\section*{Trap-filling front of injected interstitials}

\subsection*{Statement}

Silicon fills the half-space $x>0$, and its surface $x=0$ is oxidized. Let $C_I$ be the concentration of free self-interstitials, $C_I^*$ its equilibrium value and $E=C_I-C_I^*$ the excess. The premises are:

\begin{itemize}
\item From $t=0$ on, oxidation holds the excess at the surface at a constant value $E_s>0$. The surface is treated as fixed at $x=0$.
\item Free interstitials diffuse in one dimension with constant diffusivity $D_I$. Apart from the traps, the bulk has neither sources nor sinks for the excess.
\item Traps of density $N_T(x)>0$ are empty at $t=0$, when $E=0$ for all $x>0$. Each trap captures one excess interstitial at once and irreversibly, and is inert afterwards.
\end{itemize}

Instantaneous capture creates a sharp front at $x_f(t)$. Behind it all traps are full; ahead of it all are empty and $E=0$. For uniform $N_T$, in the limit $E_s/N_T\to 0$, the front obeys
\begin{equation}
x_f=\sqrt{\frac{2D_IE_s\,t}{N_T}} .
\label{eq:front}
\end{equation}
A marker at depth $x_m$ therefore meets the excess after the leading-order delay
\begin{equation}
t_0=\frac{N_T x_m^2}{2D_IE_s} .
\label{eq:delay}
\end{equation}
If the trap density varies with depth, the delay becomes
\begin{equation}
t_0=\frac{1}{D_IE_s}\int_0^{x_m}x\,N_T(x)\,dx .
\label{eq:moment}
\end{equation}
The arrival time $t_a$ at finite $E_s/N_T$ lies within the bounds
\begin{equation}
t_0\le t_a\le t_0+\frac{x_m^2}{2D_I} .
\label{eq:bounds}
\end{equation}

\subsection*{Question of response}

A boron marker lies 2~$\mu$m deep in a model of float-zone silicon. In the model the boron diffusivity rises above its equilibrium value as soon as $E>0$ at the marker, and the marker consumes no interstitials. The assumed parameters are $D_I=$ 0.1~$\mu$m$^2$/s, $E_s=$ 100~$\mu$m$^{-3}$ and a uniform $N_T=$ 10000~$\mu$m$^{-3}$. The delay of this reference case is $t_0=$ 33.33~min.

One item is now changed at a time, with everything else kept at its reference value. Does the marker respond earlier or later, and by what factor does the delay change?

\begin{enumerate}
\item[(a)] The marker lies 3~$\mu$m deep.
\item[(b)] The surface excess is doubled.
\item[(c)] The trap density is tripled.
\item[(d)] The interstitial diffusivity is quadrupled.
\item[(e)] The trap density is doubled in one half of the layer between surface and marker: first in the shallow half, then, as a separate case, in the deep half.
\end{enumerate}

\subsection*{Answer by reasoning}

Squaring \eqref{eq:front} and differentiating with respect to time gives
\begin{equation}
N_T\frac{dx_f}{dt}=\frac{D_IE_s}{x_f} .
\label{eq:rate}
\end{equation}
The left side is the number of traps filled per unit area and time. The right side is the diffusion flux down a straight slope from $E_s$ at the surface to zero at the front. Each change acts on the number of traps to be filled, on the flux that fills them, or on both.

\textbf{(a) Later.} A deeper marker has more traps in front of it, in proportion to depth. The slope that feeds the front also becomes flatter, so that the mean time needed per trap grows in proportion to depth. The two effects multiply, and the delay grows as the square of the depth. A depth ratio of $3/2$ gives a factor $9/4$.

\textbf{(b) Earlier.} Doubling $E_s$ doubles the flux at every front position and leaves the number of traps unchanged. The delay is halved. At a fixed time the front is deeper by the factor $\sqrt2$, not 2, because the additional depth must be supplied over a longer path.

\textbf{(c) Later.} Three times as many traps have to be filled by the same flux at each front position. The delay is tripled.

\textbf{(d) Earlier.} The flux at each front position is four times as large. The delay falls to one quarter.

\textbf{(e) Later in both cases, and more so for deep traps.} Both cases add the same number of traps per unit area. A trap at depth $x$ is filled when the front is at $x$, and the flux is then proportional to $1/x$. Its contribution to the delay is thus proportional to its depth. The mean depth of the deep half is $3x_m/4$, and that of the shallow half is $x_m/4$. In the reference case the deep half therefore accounts for $3/4$ of the delay and the shallow half for $1/4$. Doubling the traps in the shallow half gives a factor $5/4$; doubling them in the deep half gives $7/4$.

\subsection*{Proof of the front law}

Behind the front the traps are full, so the excess obeys
\begin{equation}
\frac{\partial E}{\partial t}=D_I\frac{\partial^2E}{\partial x^2},\qquad 0<x<x_f,\qquad E(0,t)=E_s,\quad E(x_f,t)=0 .
\label{eq:diff}
\end{equation}
All interstitials that reach the front are captured there. Conservation gives
\begin{equation}
N_T(x_f)\frac{dx_f}{dt}=-D_I\left.\frac{\partial E}{\partial x}\right|_{x_f} .
\label{eq:stefan}
\end{equation}
Define the first moment of the free excess,
\begin{equation}
M(t)=\int_0^{x_f}x\,E(x,t)\,dx .
\end{equation}
Since $E$ vanishes at $x_f$, the moving limit contributes nothing to $dM/dt$. Inserting \eqref{eq:diff} and integrating by parts yields
\begin{equation}
\frac{dM}{dt}=D_Ix_f\left.\frac{\partial E}{\partial x}\right|_{x_f}
-D_I\int_0^{x_f}\frac{\partial E}{\partial x}\,dx
=-x_fN_T(x_f)\frac{dx_f}{dt}+D_IE_s .
\end{equation}
The last step uses \eqref{eq:stefan} and the boundary values of $E$. Integration from $t=0$, where $x_f=0$ and $M=0$, gives
\begin{equation}
D_IE_s\,t=\int_0^{x_f}x\,N_T(x)\,dx+M(t) .
\label{eq:identity}
\end{equation}
By the maximum principle for the diffusion equation, $0\le E\le E_s$ behind the front. Hence $0\le M\le E_sx_f^2/2$. Setting $x_f=x_m$ and $t=t_a$ in \eqref{eq:identity} and dividing by $D_IE_s$ proves \eqref{eq:bounds}, with $t_0$ given by \eqref{eq:moment}.

For uniform $N_T$ the integral equals $N_Tx_f^2/2$, and the bounds on $M$ become
\begin{equation}
\frac{1}{1+E_s/N_T}\le\frac{N_Tx_f^2}{2D_IE_s\,t}\le 1 .
\end{equation}
Both sides tend to 1 as $E_s/N_T\to0$. This proves \eqref{eq:front}, and with it \eqref{eq:delay}.

\subsection*{Arrival time at finite excess}

For uniform $N_T$, equations \eqref{eq:diff} and \eqref{eq:stefan} have the similarity solution
\begin{equation}
E=E_s\left[1-\frac{\operatorname{erf}\!\left(x/2\sqrt{D_It}\right)}{\operatorname{erf}\lambda}\right],\qquad x_f=2\lambda\sqrt{D_It} .
\end{equation}
The two boundary values are satisfied by construction. Inserting the gradient at the front into \eqref{eq:stefan} fixes $\lambda$:
\begin{equation}
\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\frac{E_s}{N_T},\qquad
t_a=\frac{x_m^2}{4\lambda^2D_I} .
\label{eq:lambda}
\end{equation}
Since $\lambda$ depends on $E_s/N_T$ alone, $t_a$ is proportional to $x_m^2/D_I$ at any value of this ratio. The factors in (a) and (d) thus hold without the limit $E_s/N_T\to0$.

The factors in (b) and (c) acquire a correction. The function $f=e^{\lambda^2}\operatorname{erf}\lambda$ satisfies $f'=2\lambda f+2/\sqrt\pi$ and $f(0)=0$. Solving for its power series term by term, and writing $s=2\lambda^2$, turns the condition on $\lambda$ into
\begin{equation}
\frac{E_s}{N_T}=s\left(1+\frac{s}{3}+\frac{s^2}{15}+\cdots\right),\qquad
\frac{t_a}{t_0}=\frac{E_s}{N_Ts}=1+\frac{s}{3}+\frac{s^2}{15}+\cdots .
\label{eq:series}
\end{equation}
All coefficients are positive, so $t_a/t_0$ increases with $E_s/N_T$. Doubling $E_s$ therefore shortens $t_a$ by slightly less than a factor of 2, and tripling $N_T$ lengthens it by slightly less than a factor of 3. To first order $s=E_s/N_T$, which gives
\begin{equation}
t_a\simeq t_0\left(1+\frac{E_s}{3N_T}\right) .
\end{equation}

\subsection*{Answer by calculation}

In the table, $t_0$ follows from \eqref{eq:delay}, or from \eqref{eq:moment} for case (e). The arrival time $t_a$ for uniform traps follows from the numerical root of \eqref{eq:lambda}. For case (e) the table gives the interval \eqref{eq:bounds}. Times are in minutes.

\begin{center}
\begin{tabular}{llccc}
\hline
Case & Changed item & Factor in $t_0$ & $t_0$ & $t_a$ \\
\hline
Reference & none & 1 & 33.33 & 33.44 \\
(a) & $x_m=$ 3~$\mu$m & $9/4$ & 75.00 & 75.25 \\
(b) & $E_s=$ 200~$\mu$m$^{-3}$ & $1/2$ & 16.67 & 16.78 \\
(c) & $N_T=$ 30000~$\mu$m$^{-3}$ & $3$ & 100.00 & 100.11 \\
(d) & $D_I=$ 0.4~$\mu$m$^2$/s & $1/4$ & 8.33 & 8.36 \\
(e), shallow & $2N_T$ for $x<x_m/2$ & $5/4$ & 41.67 & 41.67 to 42.00 \\
(e), deep & $2N_T$ for $x_m/2<x<x_m$ & $7/4$ & 58.33 & 58.33 to 58.67 \\
\hline
\end{tabular}
\end{center}

For case (e), the integral in \eqref{eq:moment} confirms the weights found by reasoning:
\begin{equation}
\int_0^{x_m/2}x\,dx=\frac{x_m^2}{8},\qquad
\int_{x_m/2}^{x_m}x\,dx=\frac{3x_m^2}{8} .
\end{equation}
Relative to the total $x_m^2/2$, these are $1/4$ and $3/4$. The two intervals in the table do not overlap, so the deep traps cause the longer delay even when the free excess behind the front is included.

Front depth $x_f$ runs from the surface to the marker at 2~$\mu$m in the plot, which shows the leading-order time the front needs to reach it, from \eqref{eq:moment} with $x_f$ as the upper limit; $D_I=$ 0.1~$\mu$m$^2$/s, $E_s=$ 100~$\mu$m$^{-3}$ and the reference density $N_T=$ 10000~$\mu$m$^{-3}$ are held fixed. Extra traps in the shallow half delay the front from the start, but add no further delay beyond $x_m/2$. Extra traps in the deep half act only from $x_m/2$ onward, yet their curve overtakes the shallow one before the marker and ends well above it.

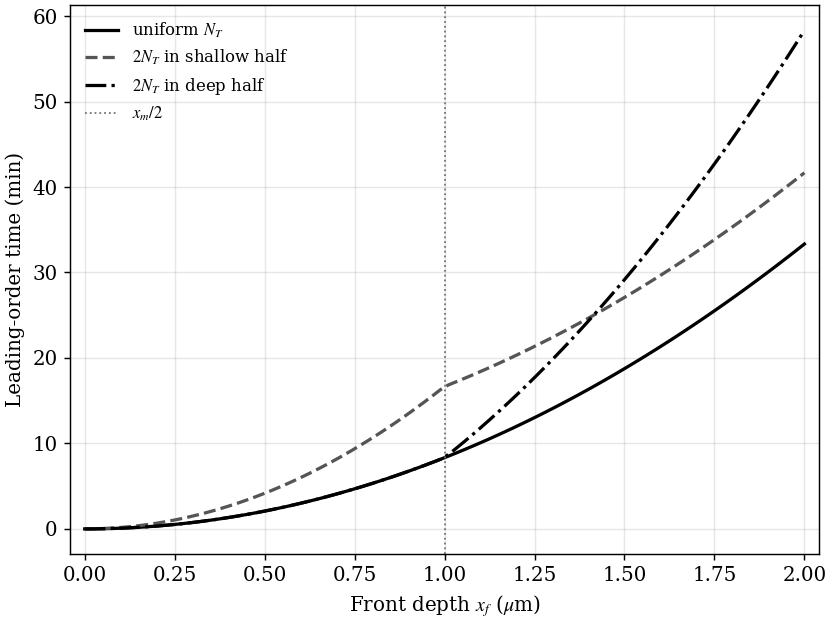

In case (b), the front at the reference time $t_0$ lies at 2.83~$\mu$m according to \eqref{eq:front}, compared with 2~$\mu$m before the change. The ratio is $\sqrt2$, as predicted.

For the reference case $E_s/N_T=$ 0.01, and the arrival time exceeds $t_0$ by 0.33 percent. In case (b) the ratio of the arrival times is 0.5017 instead of $1/2$; in case (c) it is 2.993 instead of 3. Both deviations have the sign required by \eqref{eq:series}. All these times belong to the model with its assumed $D_I$, $E_s$ and $N_T$.